# Double cantilever crack in a compliant machine: margin comments

**Beside "a cracked beam specimen in series with a machine".** A silica beam is split along its mid-plane, so that two arms of thickness $h$ and width $b$ are joined beyond the crack tip. The crack length $a$ runs from the load line to the tip. The end of one arm is held on a fixed pivot, and a nanoindenter head pulls the end of the other arm away from it with force $P$. Three displacements have to be kept apart:

- $\delta = C(a)\,P$, the opening between the two arm ends;
- $C_M P$, the stretch of the machine, modelled as a linear spring of compliance $C_M$;
- $\Delta = \delta + C_M P = (C + C_M)\,P$, the total displacement, which the drive imposes.

The premises are linear elasticity, small deflections, slow loading up to the onset of growth, a crack that does not heal, and a toughness $G_c$ (energy per new crack area $b\,\mathrm{d}a$) that does not depend on $a$.

**Beside "compliance proportional to $a^3$".** Treat each arm as a slender beam built in at the crack tip, with modulus $E$ and second moment of area $I = bh^3/12$. At distance $y$ from the load the bending moment is $Py$, so each arm has the end compliance $\int_0^a y^2\,\mathrm{d}y/(EI) = a^3/(3EI)$. The two arms add:

$$C(a) = \frac{2a^3}{3EI} = \frac{8a^3}{E b h^3}, \qquad C' \equiv \frac{\mathrm{d}C}{\mathrm{d}a} = \frac{3C}{a}.$$

**Beside "stable".** Growth begins when the energy release rate $G$ reaches $G_c$. It is called stable here if a small advance, made while the drive stands still, lowers $G$ below $G_c$:

$$\left(\frac{\partial G}{\partial a}\right)_{\Delta} < 0 \quad \text{at } G = G_c.$$

The subscript matters. It names the quantity that the drive holds during the advance.

## The attempt that goes wrong

**Wrong attempt: the argument in this comment contains an error, and its conclusion is false.**

> (1) The release rate of the specimen is $G = \dfrac{P^2}{2b}\,C'$.
>
> (2) The test is run under displacement control, so $\delta$ is constant while the crack advances. Substitute $P = \delta/C$:
> $$G = \frac{\delta^2 C'}{2bC^2}.$$
>
> (3) Since $C \propto a^3$ and $C' \propto a^2$, this gives $G \propto a^{-4}$ and
> $$\frac{a}{G}\frac{\partial G}{\partial a} = -4.$$
>
> (4) The slope is negative for every $a$. Crack growth is therefore stable whatever the compliance of the machine.

## The symptom

**Beside line (4).** The conclusion does not contain $C_M$, so it must survive any choice of $C_M$. Let the machine become very soft while the drive is moved out in proportion, with $\Delta/C_M = P_0$ fixed. Then

$$P = \frac{\Delta}{C + C_M} \;\to\; P_0 \qquad (C_M \to \infty),$$

and the specimen carries a dead load. Line (1) now gives $G = P_0^2 C'/(2b) \propto a^2$, which rises with $a$:

$$\frac{a}{G}\frac{\partial G}{\partial a} = +2.$$

A crack that has reached $G_c$ under a dead load is unstable. Line (4) calls it stable, so the attempt contradicts its own line (1).

## The faulty line

**Beside line (2).** Line (1) is sound, and so is the formula for $G$ in line (2) as a statement about one instant. The fault is the claim that $\delta$ stays constant. With the drive at rest, $\Delta$ is constant, and the specimen's share of it is

$$\delta = \frac{C}{C + C_M}\,\Delta, \qquad \left(\frac{\partial \delta}{\partial a}\right)_{\Delta} = \frac{C_M C'}{(C + C_M)^2}\,\Delta > 0 \quad \text{for } C_M > 0.$$

As the crack grows the load falls, the machine spring shortens, and the length it gives up opens the specimen further. To hold $\delta$ instead, the drive would have to follow $\Delta = \delta\,(1 + C_M/C)$, which decreases as $C$ grows. Lines (2) to (4) thus describe a drive that retracts during the advance.

**Why the slip is easy to miss.** The value of $G$ at a given state is the same whether it is written with $P$, $\delta$ or $\Delta$. The slope of $G$ is not, because it compares two states, and the held quantity selects the second one. A check of $G$ alone cannot reveal the error.

## The mended derivation

**Beside "held at fixed total displacement".** The elastic energy of specimen and machine together is

$$U = \tfrac12 C P^2 + \tfrac12 C_M P^2 = \frac{\Delta^2}{2(C + C_M)}.$$

At fixed $\Delta$ the drive does no work, so the energy released per new area is

$$G = -\frac1b\left(\frac{\partial U}{\partial a}\right)_{\Delta} = \frac{\Delta^2\,C'}{2b\,(C + C_M)^2}.$$

Inserting $\Delta = (C + C_M)P$ returns line (1), as it should. Now take the logarithmic slope with $\Delta$ held, using $C' \propto a^2$ and $aC' = 3C$:

$$\frac{a}{G}\left(\frac{\partial G}{\partial a}\right)_{\Delta} = 2 - \frac{2aC'}{C + C_M} = 2 - \frac{6C}{C + C_M} = \frac{2\,(C_M - 2C)}{C + C_M}.$$

The denominator is positive, so the sign is that of $C_M - 2C$:

$$\boxed{\text{growth is stable if and only if } C_M < 2\,C(a).}$$

**Beside the slope.** With $\mu = C_M/C$ the result can be written as a weighted mean of the two limiting slopes:

$$\frac{2(\mu - 2)}{1 + \mu} = \frac{1}{1+\mu}\,(-4) + \frac{\mu}{1+\mu}\,(+2).$$

The rigid machine, $\mu = 0$, gives the $-4$ of the wrong attempt; the dead load, $\mu \to \infty$, gives $+2$. The wrong slope differs from the right one by $6\mu/(1+\mu)$, which vanishes when $C_M = 0$.

**Beside "$C(a)$".** The specimen compliance is taken at the current crack length. Since $C$ grows with $a$, the criterion says that a long crack is stable and a short one is not. If the crack starts at $a_0$ with $\mu_0 = C_M/C(a_0)$, the border lies at

$$a^* = a_0\left(\frac{\mu_0}{2}\right)^{1/3}.$$

**Beside the strict inequality.** At $a = a^*$ the slope is zero, and the definition above does not count the state as stable. The second derivative there is $\partial^2 \ln G/\partial a^2 = -4/a^2$, so $G$ has a maximum at $a^*$ for given $\Delta$. A finite advance from this point lowers $G$, though in second order.

## The size of the error

**Beside "micron-scale silica cantilevers".** Take a model specimen with $h$ = 1 µm, $b$ = 5 µm, a starting crack $a_0$ = 10 µm and a total length of 40 µm measured from the load line. The beam modulus is assumed to be 70 GPa, and the nanoindenter head with its grip is assumed to have the compliance $C_M$ = 0.1 m/N. The numbers below belong to this model. They follow from

$$C(a_0) = \frac{8a_0^3}{Ebh^3} = \text{0.0229 m/N}, \qquad \mu_0 = \text{4.38}.$$

Since $\mu_0 > 2$, the crack is unstable at the onset of growth. The wrong attempt declares it stable, so the error is one of sign.

To see what this means for $G$, hold the drive at the onset and let the crack advance by 1 µm. With $x = a/a_0$ the two accounts give

$$\left.\frac{G}{G_c}\right|_{\text{wrong}} = \frac{1}{x^4}, \qquad \left.\frac{G}{G_c}\right|_{\text{mended}} = \frac{x^2(1+\mu_0)^2}{(x^3 + \mu_0)^2}.$$

| Quantity | Wrong: $\delta$ held | Mended: $\Delta$ held |
|---|---|---|
| $(a/G)\,\partial G/\partial a$ at $a_0$ | −4 | 0.884 |
| $G/G_c$ after the advance | 0.683 | 1.07 |
| Verdict at $a_0$ | stable | unstable |

For the left column to come true, the drive would have to retract by 20.2 % of $\Delta$ during this advance.

**Beside "unstable": how far the crack runs.** Keep $\Delta$ at its onset value and ask where $G$ returns to $G_c$. Setting the mended ratio to 1 and taking the positive root gives $x(1+\mu_0) = x^3 + \mu_0$, or

$$(x - 1)(x^2 + x - \mu_0) = 0, \qquad x_r = \frac{\sqrt{1 + 4\mu_0} - 1}{2}.$$

This root exceeds 1 exactly when $\mu_0 > 2$, which recovers the criterion without a derivative. Between $x = 1$ and $x_r$ the release rate lies above $G_c$, so the crack has no static resting place there. In the model, $G$ peaks at $a^*$ = 13.0 µm and is back at $G_c$ when $a$ = 16.5 µm. The wrong attempt predicts no advance at all while the drive stands still.

The mended release rate climbs above $G_c$ as soon as the crack advances, passes its maximum at $a^*$ and returns to $G_c$ at $x_r a_0$, whereas the wrong one falls from the start. Both curves show $G/G_c$ against the crack length $a$ for the model specimen with $a_0$ = 10 µm and $C_M$ = 0.1 m/N; the mended curve holds $\Delta$ at its onset value, the wrong one $\delta$.

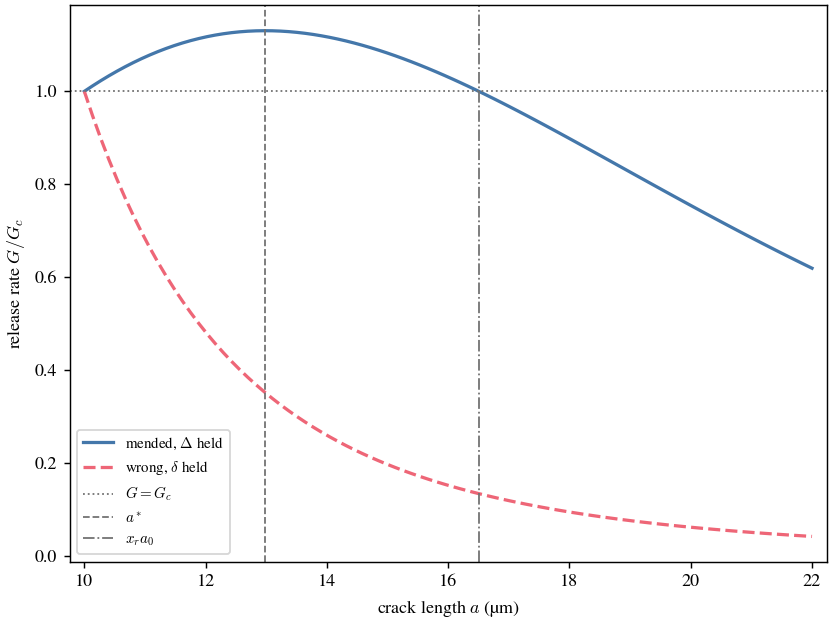

At that length the opening $\delta$ has grown by the factor $x_r^2$ = 2.72. This is the quantity which the wrong attempt took as constant. The factor follows from $\delta \propto x^3/(x^3 + \mu_0)$ together with $x_r^3 + \mu_0 = x_r(1+\mu_0)$.

**Beside the resting length: an upper bound.** Between $a_0$ and $x_r a_0$ more energy is released than the new surface costs, and the surplus can carry the crack further. Let each new area cost $G_c$. The crack can go no further than the length $x_e a_0$ at which the total static energy release equals the total cost:

$$\int_1^{x_e} \frac{x^2(1+\mu_0)^2}{(x^3+\mu_0)^2}\,\mathrm{d}x = x_e - 1.$$

The integral equals $(1+\mu_0)(x_e^3 - 1)/[3(x_e^3 + \mu_0)]$. Dividing out the factor $x_e - 1$ twice leaves

$$3x_e^2 + (2 - \mu_0)\,x_e + 1 - 2\mu_0 = 0, \qquad x_e = \frac{\mu_0 - 2 + \sqrt{\mu_0^2 + 20\mu_0 - 8}}{6}.$$

For the model this is $a$ = 20.5 µm, which still lies inside the specimen. Once the vibrations have died out, the crack therefore rests between 16.5 µm and 20.5 µm. The value of $G_c$ sets the $\Delta$ at which the jump begins, but it has cancelled from both bounds on the resting length.